AUTOCATALYTIC THRESHOLD IN METAL-ALKOXIDE OXIDE DEPOSITION

Statement

A metal alkoxide M(OR)ₘ is hydrolysed to oxide at the rate R = kAw, where A and w are the number concentrations of alkoxide and water in the gas and R counts metal atoms converted per gas volume and time. Each event consumes m/2 water molecules and releases m alcohol molecules. A fraction φ of the alcohol dehydrates at once to alkene and water; the rest leaves unchanged. The net water yield per event is therefore

g = mφ − m/2 = m(φ − 1/2).

The reactor is perfectly stirred and isothermal, with constant volume, constant volumetric flow and residence time τ. The feed is dry and carries alkoxide at concentration A₀, referred to reactor temperature and pressure. No other reaction consumes alkoxide or water. With Λ = gkA₀τ, a trace of water present at the start sustains oxide growth if and only if

Λ = m(φ − 1/2)kA₀τ > 1.

The alkoxide then settles at

A∞ = 1/[m(φ − 1/2)kτ] = A₀/Λ.

For g > 0 the start is w(0) = wᵢ and A(0) = A₀ − wᵢ/g, with 0 < wᵢ < gA₀.

Setting

Hafnium dioxide is formed from hafnium tert-butoxide at 350 °C:

Hf(OC₄H₉)₄ + 2 H₂O → HfO₂ + 4 C₄H₉OH
C₄H₉OH → C₄H₈ + H₂O

Here m = 4. The alkoxide feed has a partial pressure of 1 Pa, so the ideal-gas law gives A₀ = 1.16 × 10¹⁴ cm⁻³. The residence time is 1 s, and the seed is wᵢ = 0.001 A₀. The model assumes φ = 0.9 and k = 2 × 10⁻¹⁴ cm³ s⁻¹. These give g = 1.60 and Λ = 3.72, which lies above threshold. The quantity sought is the oxide formation rate at t = 4 s. All results below belong to this model.

Wrong attempt (its answer is false)

(1) The water balance is dw/dt = −w/τ + gkAw.

(2) The feed renews the alkoxide, so A = A₀ at all times.

(3) Hence dw/dt = (Λ − 1)w/τ, and w = wᵢ exp[(Λ − 1)t/τ].

(4) The oxide formation rate is R = kA₀wᵢ exp[(Λ − 1)t/τ].

Wrong answer: R = 1.43 × 10¹⁶ cm⁻³ s⁻¹ at 4 s, rising without bound.

Symptom

Integrating line (4) from 0 to t gives the hafnium converted per gas volume:

N = kA₀wᵢτ{exp[(Λ − 1)t/τ] − 1}/(Λ − 1) = 5.26 × 10¹⁵ cm⁻³.

The initial stock is at most A₀, and the feed adds A₀t/τ. The hafnium available is thus at most A₀(1 + t/τ) = 5.81 × 10¹⁴ cm⁻³. The attempt converts 9.06 times this upper bound, which contradicts conservation of hafnium.

Faulty line

Line (2) is at fault. The alkoxide balance is

dA/dt = (A₀ − A)/τ − kAw.

At A = A₀ its right side equals −kA₀w, which is negative whenever water is present. The alkoxide cannot remain at A₀ while oxide forms.

Mended derivation

Take g > 0 and form the sum S = gA + w. The reaction terms cancel when the two balances are combined:

dS/dt = (gA₀ − S)/τ.

The stated start has S = gA₀, so S keeps this value and

A = A₀ − w/g.

Inserting this in the water balance gives

dw/dt = w[(Λ − 1)/τ − kw].

If Λ ≤ 1, then dw/dt ≤ −kw². Integration gives w ≤ wᵢ/(1 + kwᵢt), so the water and the oxide formation rate tend to zero.

If Λ > 1, define w∞ = (Λ − 1)/(kτ). The solution is

w(t) = w∞/{1 + (w∞/wᵢ − 1) exp[−(Λ − 1)t/τ]}.

It tends to w∞ > 0. The alkoxide therefore tends to

A∞ = A₀ − w∞/g = A₀ − A₀(Λ − 1)/Λ = A₀/Λ = 1/(gkτ).

The oxide formation rate tends to (A₀ − A∞)/τ, which is positive and bounded by the feed rate A₀/τ.

If φ ≤ 1/2, then g ≤ 0 and dw/dt ≤ −w/τ. Any initial water dies out, and the condition Λ > 1 cannot be met. This completes the proof.

Above threshold, A∞ does not depend on A₀: at fixed g, k and τ, additional alkoxide in the feed raises the steady oxide formation rate and leaves the steady alkoxide level unchanged.

The alkoxide partial pressure in the feed is varied in the plot, which shows the steady alkoxide level and the steady oxide formation rate multiplied by τ, for a seeded reactor at 350 °C with τ = 1 s, φ = 0.9 and k = 2 × 10⁻¹⁴ cm³ s⁻¹. Up to the threshold at 0.269 Pa the alkoxide level follows the feed and no oxide forms in the steady state. Beyond it the alkoxide level stays constant, and all additional alkoxide is converted to oxide.

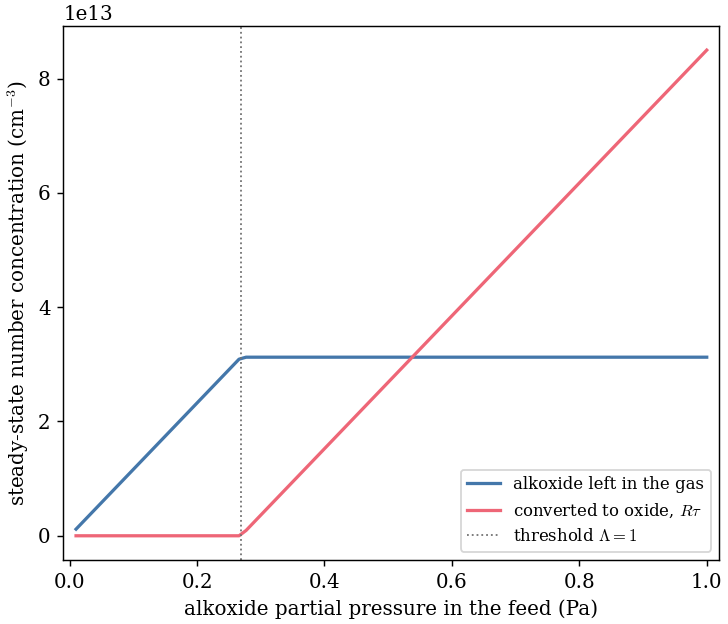

Size of the error

At t = 4 s the mended equations give:

Water: w = 1.33 × 10¹⁴ cm⁻³
Alkoxide: A = 3.31 × 10¹³ cm⁻³
Oxide formation rate: R = kAw = 8.80 × 10¹³ cm⁻³ s⁻¹

The wrong attempt overstates the oxide formation rate by a factor of 163. This factor is the product of an overstatement of water by 46.3 and of alkoxide by 3.51.

In the steady state the correct alkoxide level is A∞ = 3.12 × 10¹³ cm⁻³. Holding it at A₀ overstates it by the factor Λ = 3.72.